Appendix: Period and amplitude of Bloch oscillations

Conventions. An electron of charge −e, with e > 0, moves along the growth axis x of a superlattice of period d. A uniform, static field F > 0 points along +x, so the electron has the potential energy +eFx. The problems treat this motion in one dimension, on an infinite lattice. The Bloch wavevector k is defined modulo 2π/d. E(k) is the energy of the band without the field, and Δ is its width, the maximum of E(k) minus its minimum. Scattering is left out until Problem 5.

PROBLEM 1. The wavevector in the field

The Hamiltonian is H = H₀ + eFx, where H₀ has the period d. At t = 0 the state is a Bloch function, ψ(x + d, 0) = exp(ik₀d) ψ(x, 0). Show that the state keeps the Bloch form, find k(t), and find the time after which k has crossed one Brillouin zone.

Solution. Let T be the translation (Tψ)(x) = ψ(x + d). It commutes with H₀, and it turns x into x + d. Hence

  T H = (H + eFd) T.

Applying this relation to each power of H in the series of the time evolution operator gives

  T exp(−iHt/ħ) = exp(−ieFdt/ħ) exp(−iHt/ħ) T.

Both sides now act on ψ(x, 0), for which T gives the factor exp(ik₀d):

  ψ(x + d, t) = exp[i(k₀d − eFdt/ħ)] ψ(x, t).

The state therefore has the Bloch form at each time, with

  k(t) = k₀ − eFt/ħ, or ħ dk/dt = −eF.

The zone has the width 2π/d. The wavevector crosses it in the time T_B that satisfies eFT_B/ħ = 2π/d:

  T_B = h/(eFd).

The corresponding angular frequency is ω_B = 2π/T_B = eFd/ħ. Neither quantity contains the shape or the width of the band.

PROBLEM 2. The path in a band of any shape

From here on the electron stays in a single band. A packet narrow in k moves with the group velocity v = (1/ħ) dE/dk. Find its displacement and the peak-to-peak excursion L.

Solution. By the chain rule and the result of Problem 1,

  dE(k(t))/dt = (dE/dk)(dk/dt) = (ħv)(−eF/ħ) = −eF dx/dt.

The sum E(k(t)) + eFx(t) is thus constant: what the electron gains in band energy it loses in potential energy. Integration from 0 to t gives

  x(t) − x(0) = −[E(k(t)) − E(k₀)]/(eF).

After the time T_B the wavevector has changed by 2π/d. E(k) then has its initial value, and so has x. The motion in real space is periodic with T_B.

During one period k(t) passes through each point of the zone, so E(k(t)) reaches both the bottom and the top of the band. The two turning points farthest apart belong to these energies, and their distance is

  L = Δ/(eF).

This holds for any starting wavevector k₀ and any shape of the band. The potential energy difference eFL between the outer turning points equals the band width.

PROBLEM 3. The cosine band

Take E(k) = E₀ − (Δ/2) cos kd. Find the velocity and the path for an electron that starts at the bottom of the band, k₀ = 0, and check the motion at short times against the effective mass.

Solution. The group velocity is v = (Δd/2ħ) sin kd. With kd = −ω_B t this becomes

  v(t) = −(Δd/2ħ) sin ω_B t,

and the largest speed is v_m = Δd/(2ħ). The displacement formula of Problem 2 gives

  x(t) − x(0) = −(Δ/2eF)(1 − cos ω_B t).

The electron first moves towards −x, the direction of the force on a negative charge. At t = T_B/2 it is at the top of the band and has moved by −Δ/(eF). In the second half of the period it returns. The motion is harmonic about the midpoint of the path, with the amplitude Δ/(2eF), half of the peak-to-peak excursion.

At short times 1 − cos ω_B t tends to (ω_B t)²/2, so that

  x(t) − x(0) → −(eFΔd²/4ħ²) t² = −(1/2)(eF/m*) t², with m* = 2ħ²/(Δd²).

The same mass follows from the curvature at the band bottom, 1/m* = (1/ħ²) d²E/dk² = Δd²/(2ħ²).

PROBLEM 4. A packet of finite width

Describe the cosine band by one Wannier state |n⟩ per period, centred at x = nd, with the position operator taken as diagonal in these states. The initial amplitudes are c_n = g_n exp(ik₀nd), where g_n ≥ 0 and Σ g_n² = 1. Find the motion of the mean position without assuming that the packet is narrow in k.

Solution. Let N|n⟩ = n|n⟩ and S|n⟩ = |n + 1⟩. A coupling −Δ/4 between neighbours reproduces the band of Problem 3, so

  H = E₀ − (Δ/4)(S + S†) + eFd N.

On the infinite lattice S and S† commute, and [N, S] = S. The Heisenberg equations are

  dS/dt = (i/ħ)[H, S] = iω_B S,
  dN/dt = (i/ħ)[H, N] = (iΔ/4ħ)(S − S†).

The first has the solution S(t) = S(0) exp(iω_B t). In the initial state

  ⟨S(0)⟩ = Σ c*_(n+1) c_n = s exp(−ik₀d), with s = Σ g_n g_(n+1).

Inserting this into the second equation gives

  d⟨x⟩/dt = s (Δd/2ħ) sin(k₀d − ω_B t),

and integration yields

  ⟨x⟩(t) − ⟨x⟩(0) = s (Δ/2eF)[cos(k₀d − ω_B t) − cos k₀d].

The period is again T_B, while the peak-to-peak excursion of the mean position is sΔ/(eF). The factor s follows from the identity

  1 − s = (1/2) Σ (g_(n+1) − g_n)².

Hence s ≤ 1, and s tends to 1 when g_n varies so slowly from period to period that the sum tends to zero. This limit gives the excursion of Problem 2. For an electron placed on a single site s = 0, and its mean position stays at rest.

As an example, let g_n be proportional to exp(−n²/4σ²) with an assumed width σ = 3, counted in superlattice periods. The sum then gives s = 0.986.

PROBLEM 5. Scattering

Scattering events now occur at random with the constant rate 1/τ. Find the mean phase kd swept between events, in magnitude, and the probability P that an electron completes a full cycle without an event.

Solution. The probability p(t) of no event up to time t obeys dp/dt = −p/τ, so p(t) = exp(−t/τ). The free times have the density exp(−t/τ)/τ and the mean τ. Since the phase grows in magnitude as ω_B t, its mean is

  ω_B τ = eFdτ/ħ.

A full cycle lasts T_B = 2π/ω_B, and therefore

  P = exp(−T_B/τ) = exp(−2π/(ω_B τ)).

At eFdτ/ħ = 2π the free time equals the period on average, and P = 1/e. For smaller values of eFdτ/ħ the probability falls below 1/e. A full cycle between events thus calls for eFdτ/ħ of order 2π or more. For a given τ the value 2π is reached at the field

  F₁ = h/(edτ).

PROBLEM 6. A GaAs/AlGaAs superlattice

A GaAs/AlGaAs superlattice has the period d = 8.4 nm and a lowest miniband of width Δ = 40 meV. The field along the growth axis is F = 10 kV/cm. Find the period and the excursion of the Bloch oscillation. Then apply the models of Problems 3 to 5, with an assumed scattering time τ = 1 ps.

Solution. The potential energy changes by eFd = 8.40 meV over one superlattice period. Problem 1 gives

  T_B = h/(eFd) = 0.492 ps,

which corresponds to a frequency 1/T_B of 2.03 THz. Problem 2 gives the peak-to-peak excursion

  L = Δ/(eF) = 40.0 nm,

or L/d = 4.76 superlattice periods. These results rest on the given data and the single-band premise, and they need no assumption about the shape of the miniband.

If the miniband has the cosine form, the amplitude about the midpoint is L/2 = 20.0 nm and the largest speed is v_m = 2.55 × 10⁵ m/s. An electron that starts at the band bottom moves against the field direction for 0.246 ps and then returns. For the Gaussian packet of Problem 4 the mean position covers sL = 39.4 nm from peak to peak.

The field F takes the values 5, 10 and 20 kV/cm in the plot of the displacement x(t) − x(0), for an electron that starts at the bottom of the cosine band and is not scattered, with d = 8.4 nm and Δ = 40 meV held fixed. Each doubling of the field halves both the period and the excursion, while the steepest slope, the largest speed v_m, stays the same.

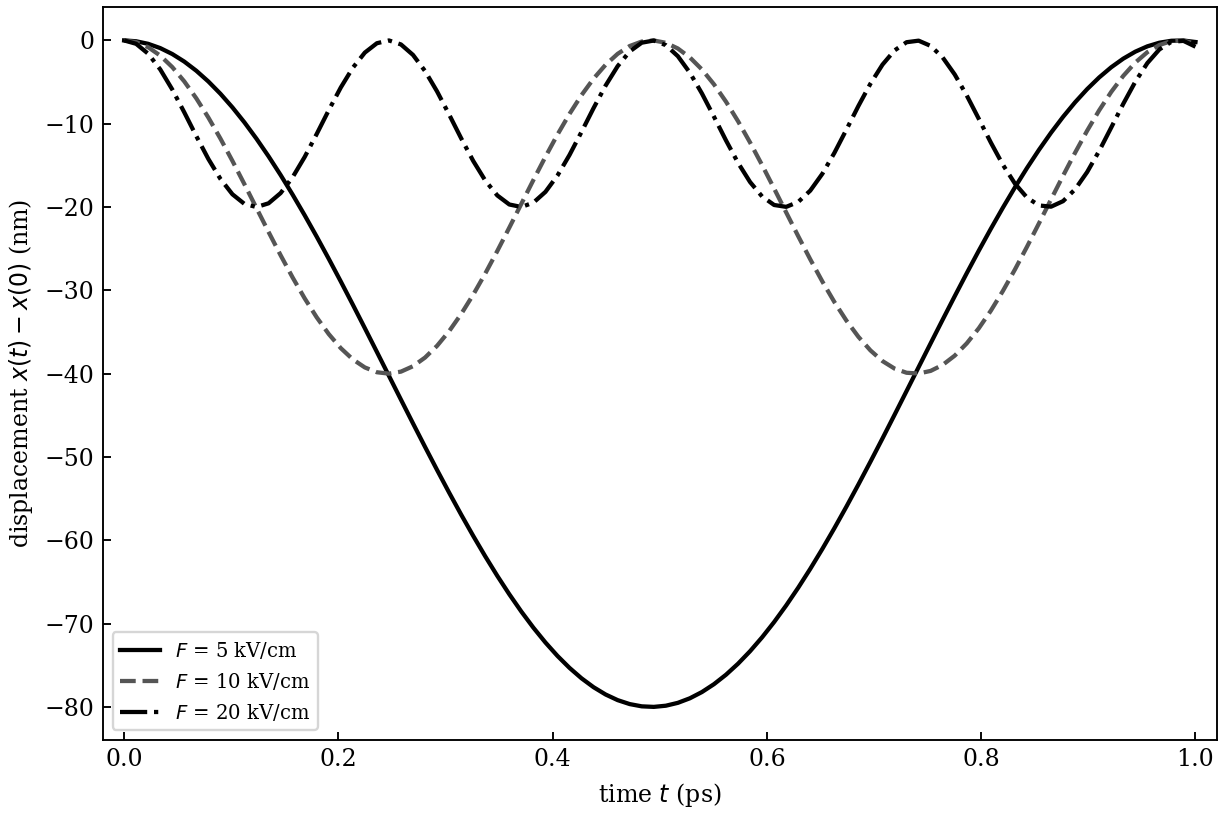

With the assumed scattering time,

  eFdτ/ħ = 12.8,

which exceeds 2π = 6.28. The probability of a full cycle without scattering is P = 0.611. The field at which eFdτ/ħ equals 2π is F₁ = 4.92 kV/cm, below the applied field. In this model the mean free time is thus longer than one Bloch period.